# Hillock volume budget for a compressed film

A film in equibiaxial compression contains more material than its footprint can hold free of stress with the same number of atomic layers. If the excess moves into hillocks and the number of atomic layers between them stays the same, complete relaxation requires, to first order in the elastic strain, the hillock volume per unit area

$$v=\frac{2h|\sigma|}{M}.$$

Here $h$ is the film thickness, $\sigma$ the in-plane stress before relaxation and $M$ the biaxial modulus. The problems below derive the modulus, the budget and the thermal strain, and then apply them to a lead film on silicon.

## Conventions and premises

- Tension is positive. A compressed film has $\sigma<0$, and $p=|\sigma|$ denotes the magnitude of its stress.
- Strain is the logarithm of actual length over stress-free length, both at the same temperature. Stress is linear in strain.
- $h_0$ is the stress-free thickness of the film and $h$ its actual thickness under stress. They differ by a term of first order in the strain, so either may stand in a first-order result for $v$.
- The substrate fixes the footprint area $A$ of the film. The film stress does not deform the substrate.
- Film material neither leaves the footprint nor enters the substrate. No voids form, and film and hillocks have the same stress-free density.
- Hillocks are free of stress. Their volume is counted above the level of the film surface between them, so the film also continues beneath each hillock.

## Problem 1: the modulus of a (111) film

A cubic crystal film has its [111] axis along the surface normal. Its in-plane strain is $\varepsilon$ in every direction, and its surface is free of traction. Find $M=\sigma/\varepsilon$ and the strain $\varepsilon_z$ along the normal.

### Solution

Let $\mathbf n=(1,1,1)/\sqrt3$ in the cube axes. The strain tensor is

$$e_{ij}=\varepsilon\,\delta_{ij}+(\varepsilon_z-\varepsilon)\,n_in_j .$$

All its diagonal elements equal $a=(2\varepsilon+\varepsilon_z)/3$, and all its off-diagonal elements equal $b=(\varepsilon_z-\varepsilon)/3$. Hooke's law for a cubic crystal turns them into the stress elements

$$s_d=(C_{11}+2C_{12})\,a,\qquad s_o=2C_{44}\,b .$$

A matrix with equal diagonal elements $s_d$ and equal off-diagonal elements $s_o$ has the eigenvalue $s_d+2s_o$ along $\mathbf n$ and the eigenvalue $s_d-s_o$ for both directions perpendicular to $\mathbf n$. The free surface and the in-plane stress therefore require

$$s_d+2s_o=0,\qquad s_d-s_o=\sigma ,$$

with the solution $s_d=2\sigma/3$ and $s_o=-\sigma/3$. Insertion of $a$ and $b$ gives

$$2\varepsilon+\varepsilon_z=\frac{2\sigma}{C_{11}+2C_{12}},\qquad \varepsilon_z-\varepsilon=-\frac{\sigma}{2C_{44}} .$$

Subtracting the second equation from the first leaves $3\varepsilon$ on the left. With the abbreviation $B=C_{11}+2C_{12}$, which is three times the bulk modulus, the result is

$$M=\frac{6C_{44}B}{B+4C_{44}},\qquad \varepsilon_z=-q\,\varepsilon,\qquad q=\frac{2(B-2C_{44})}{B+4C_{44}} .$$

For an isotropic solid with Young's modulus $E$ and Poisson ratio $\nu$, the constants are $B=E/(1-2\nu)$ and $C_{44}=E/[2(1+\nu)]$. The modulus then reduces to $M=E/(1-\nu)$.

The first of the two strain equations is needed again in Problem 4. It says that the relative volume change of the stressed film is $2\sigma/B$.

## Problem 2: the budget at a fixed number of layers

The film of Problem 1 is under the compressive stress $\sigma=-p$. Material moves from the film into hillocks until the film is free of stress. The number of atomic layers between the hillocks does not change. Find $v$.

### Solution

Compare stress-free volumes before and after. The strain is $\varepsilon=-p/M$, so a film length $\ell$ has the stress-free length $\ell e^{p/M}$. This holds in both in-plane directions. The material above the footprint $A$ thus has the stress-free volume

$$V_0=A\,h_0\,e^{2p/M}.$$

After relaxation the film is free of stress and still covers $A$. An unchanged number of layers means an unchanged stress-free thickness $h_0$, so the film now holds the volume $Ah_0$. The remainder is in the hillocks:

$$v=\frac{V_0-Ah_0}{A}=h_0\left(e^{2p/M}-1\right).$$

To first order in $p/M$ this is

$$v=\frac{2hp}{M}=\frac{2h|\sigma|}{M}.$$

The factor two can be located in a film of square columnar grains. Let each grain have the edge $L$ after relaxation. Before any material left, its stress-free edge was $Le^{p/M}$. Each grain therefore gives up a slab of width

$$w=L\left(e^{p/M}-1\right)$$

for each of the two in-plane directions. The two slabs and the corner where they meet have the volume $h_0(2Lw+w^2)$. Division by $L^2$ returns the expression for $v$ above. To first order each direction contributes $hp/M$.

## Problem 3: the same budget from energy

Derive the first-order result again from the elastic energy of the film, without comparing lengths.

### Solution

In-plane stress $\sigma$ and strain $\sigma/M$ act in two directions, and the stress normal to the film is zero. The elastic energy per unit volume is therefore

$$u=\tfrac12(\sigma\varepsilon+\sigma\varepsilon)=\frac{p^2}{M},$$

and the energy per unit area is $hp^2/M$.

Now remove a thin slab of volume $dv$ per unit area from grain boundaries that stand perpendicular to the film plane. The adjoining grains press on the slab with the pressure $p$. As they expand into the vacated space, they do the work $p\,dv$. The outer border of the film is fixed, so no external work enters, and the elastic energy of the film pays for this work. The slab also takes away its own elastic energy $(p^2/M)\,dv$. That term is smaller than $p\,dv$ by the factor $p/M$ and drops out at leading order. Hence

$$p\,dv=-\,d\!\left(\frac{hp^2}{M}\right)=-\frac{2hp}{M}\,dp
\quad\Longrightarrow\quad dv=-\frac{2h}{M}\,dp .$$

Integration from the initial pressure $p$ down to zero gives $v=2hp/M$, in agreement with Problem 2.

The ratio of released energy to hillock volume is

$$\frac{hp^2/M}{2hp/M}=\frac p2 .$$

The first material to leave releases the energy $p$ per unit volume, and the last releases none. Because the pressure falls linearly with the volume removed, the mean is $p/2$.

## Problem 4: residual stress and a change of thickness

Relaxation stops at a compressive stress of magnitude $r<p$, and the film between the hillocks ends with the stress-free thickness $h_f$. Find $v$. Then evaluate three cases:

1. The number of layers is unchanged, and the stress $r$ remains.
2. The stress vanishes, and the thickness measured between hillocks equals the thickness $h$ measured under stress.
3. The stress vanishes without any hillock.

### Solution

The material above the footprint has the stress-free volume $Ah_0e^{2p/M}$, as in Problem 2. At the end the film is still compressed by $r$, so it holds the stress-free volume $Ah_fe^{2r/M}$. The difference is the hillock volume:

$$v=h_0e^{2p/M}-h_fe^{2r/M}.$$

**Case 1.** With $h_f=h_0$ the first-order result is

$$v=\frac{2h(p-r)}{M}.$$

The hillock volume is proportional to the drop in stress.

**Case 2.** With $r=0$ the relaxed film has $h_f=h$. In-plane compression had changed the thickness from $h_0$ to $h=h_0e^{\varepsilon_z}$, where $\varepsilon_z=qp/M$. To first order

$$v=h\,(2-q)\,\frac pM=\frac{2hp}{C_{11}+2C_{12}} .$$

The last step uses the relative volume change $2\sigma/B$ from Problem 1. Compared with the budget at a fixed number of layers, the hillock volume is multiplied by $M/(C_{11}+2C_{12})$. The difference between the two budgets is the material that must be added to the film to hold its measured thickness at $h$ while the elastic strain $\varepsilon_z$ disappears.

**Case 3.** With $v=0$ and $r=0$ the film must reach $h_f=h_0e^{2p/M}$. To first order its stress-free thickness grows by $2hp/M$. Uniform thickening and hillocks thus draw on the same budget, and each volume that thickens the film is missing from the hillocks.

## Problem 5: the strain produced by warming

A cubic film is free of stress on its substrate at the temperature $T_1$. Both are warmed to $T_2$. The linear expansion coefficient $\alpha_r$ of the film is known at $T_2$. Find the elastic strain at $T_2$ before any material moves. For the film assume the Debye model with a constant Debye temperature $\theta$, and take the Grüneisen parameter, the bulk modulus and the molar volume as constant in the relation between expansion and heat capacity.

### Solution

Define the total expansion of each solid by

$$\Theta=\ln\frac{L(T_2)}{L(T_1)}=\int_{T_1}^{T_2}\alpha(T)\,dT,\qquad \alpha=\frac1L\frac{dL}{dT}.$$

Film and substrate have the same length at $T_1$. At $T_2$ the film keeps the length of the substrate, while its stress-free length has grown by the factor $e^{\Theta_f}$. The elastic strain is

$$\varepsilon=\Theta_s-\Theta_f=-\Delta,\qquad \Delta=\Theta_f-\Theta_s .$$

For $\Delta>0$ the film is compressed, with $p=M\Delta$.

The Grüneisen relation makes $\alpha$ proportional to the heat capacity under the stated premises. For $N$ atoms the thermal energy in the Debye model is

$$U=3Nk_BT\,D(\theta/T),\qquad D(y)=\frac3{y^3}\int_0^y\frac{x^3}{e^x-1}\,dx .$$

Differentiation of $D$ gives $yD'=-3D+3y/(e^y-1)$. The heat capacity is therefore

$$\frac{dU}{dT}=3Nk_B\,c(\theta/T),\qquad c(y)=D-yD'=4D(y)-\frac{3y}{e^y-1}.$$

Since $\alpha(T)=\alpha_r\,c(\theta/T)/c(\theta/T_2)$, the integral over $\alpha$ is a difference of energies:

$$\Theta_f=\alpha_r\,\frac{T_2D(\theta/T_2)-T_1D(\theta/T_1)}{c(\theta/T_2)} .$$

The hillock budget follows by inserting $p/M=\Delta$ in Problem 2:

$$v=h_0\left(e^{2\Delta}-1\right)\approx 2h\Delta .$$

The modulus has cancelled. Only the initial amount of material and the final state enter this count. The result therefore also holds if material leaves during warming and the stress never reaches $M\Delta$, provided that the film ends free of stress with its original number of layers.

## Problem 6: lead on silicon

A lead film with a stress-free thickness of 1000 nm at room temperature lies on a silicon substrate. It is warmed from 4 K to 293 K. Find the stress of a film that stays elastic, the hillock volume for complete relaxation, and the number of hillocks that can hold it.

### Data and model

The compiled elastic constants of lead at room temperature are $C_{11}=$ 49.66 GPa, $C_{12}=$ 42.31 GPa and $C_{44}=$ 14.98 GPa (D. N. Blaschke). Its linear expansion coefficient is 28.9 ppm/K at 293 K (Kaye and Laby Online, NPL), and its Debye temperature is 105 K (Wikipedia, temperature not stated).

The model adds these assumptions:

- The film has a (111) texture and is free of stress at 4 K.
- The expansion of the film follows Problem 5.
- The substrate has the assumed total expansion $\Theta_s=$ 0.02 % between the two temperatures.
- The hillocks are hemispheres with the assumed radius $R=$ 1000 nm.
- The grains are square columns with the assumed edge $L=$ 1000 nm.

The numbers below are results of this model.

### Solution

**Strain.** The Debye expression gives $\Theta_f=$ 0.743 %. A coefficient held at its room-temperature value would give the larger expansion 0.835 %. Subtraction of the substrate's expansion leaves $\Delta=$ 0.723 %.

**Stress.** Problem 1 gives $M=$ 62.1 GPa. A film that stays elastic would reach $\sigma=-M\Delta=$ −449 MPa.

**Hillock volume.** The first-order budget is

$$v=\frac{2h|\sigma|}{M}=2h\Delta .$$

Its value is 14.5 nm, which is a volume per unit area. Spread evenly over the footprint, the hillock material would form a layer of this thickness. The expression $h_0(e^{2\Delta}-1)$ gives 14.6 nm. The two values differ by less than one part in a hundred.

**Source of the material.** Each grain gives up a slab of width $w=L(e^{\Delta}-1)=$ 7.26 nm in each in-plane direction.

**Number of hillocks.** A hemisphere of radius $R$ has the volume $2\pi R^3/3$. The number of hillocks per unit area and the fraction of the surface they cover are

$$n=\frac{3v}{2\pi R^3},\qquad f=\pi R^2n=\frac{3v}{2R}.$$

With the first-order $v$ these are $n=$ 6.91 × 10⁵ cm⁻² and $f=$ 2.17 %. On a square grid the distance between neighbouring hillocks is $n^{-1/2}=$ 1.20 × 10⁴ nm.

**Other end states.** Problem 4 supplies the budget when the film ends differently. For the second row of the table, the assumed residual compression is $r=$ 30 MPa.

| End state of the film | First-order budget | Volume per area (nm) |
|---|---|---|
| No stress, same number of layers | $2hp/M$ | 14.5 |
| Residual compression $r$, same number of layers | $2h(p-r)/M$ | 13.5 |
| No stress, same measured thickness as under stress | $2hp/(C_{11}+2C_{12})$ | 6.69 |
| No stress, uniform thickening by $2hp/M$ | $0$ | 0 |

The third budget is 0.463 times the first. A hillock volume inferred from a stress change therefore also requires the final stress-free thickness $h_f$ of the film between the hillocks.

Keeping the number of layers takes more hillock volume than keeping the measured thickness, and the gap between the two grows in proportion to the initial compression $p$. The plot shows both first-order budgets for complete relaxation of the lead film, with its thickness of 1000 nm and its elastic constants held fixed. The vertical line marks the stress of 449 MPa that the film would reach if it stayed elastic.

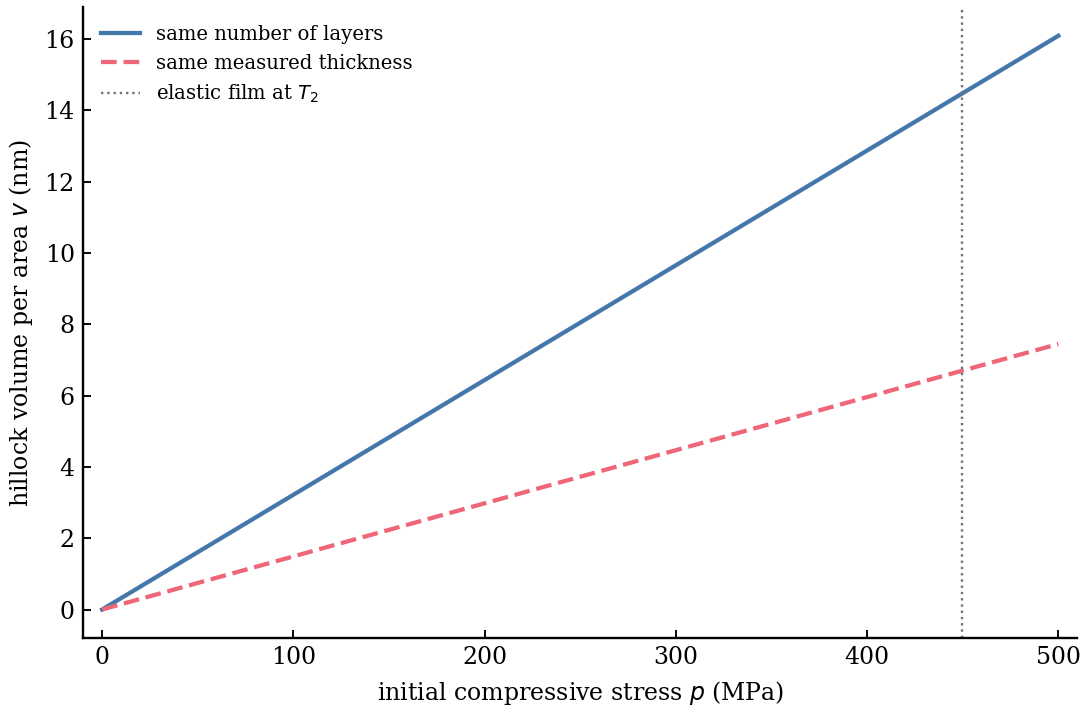

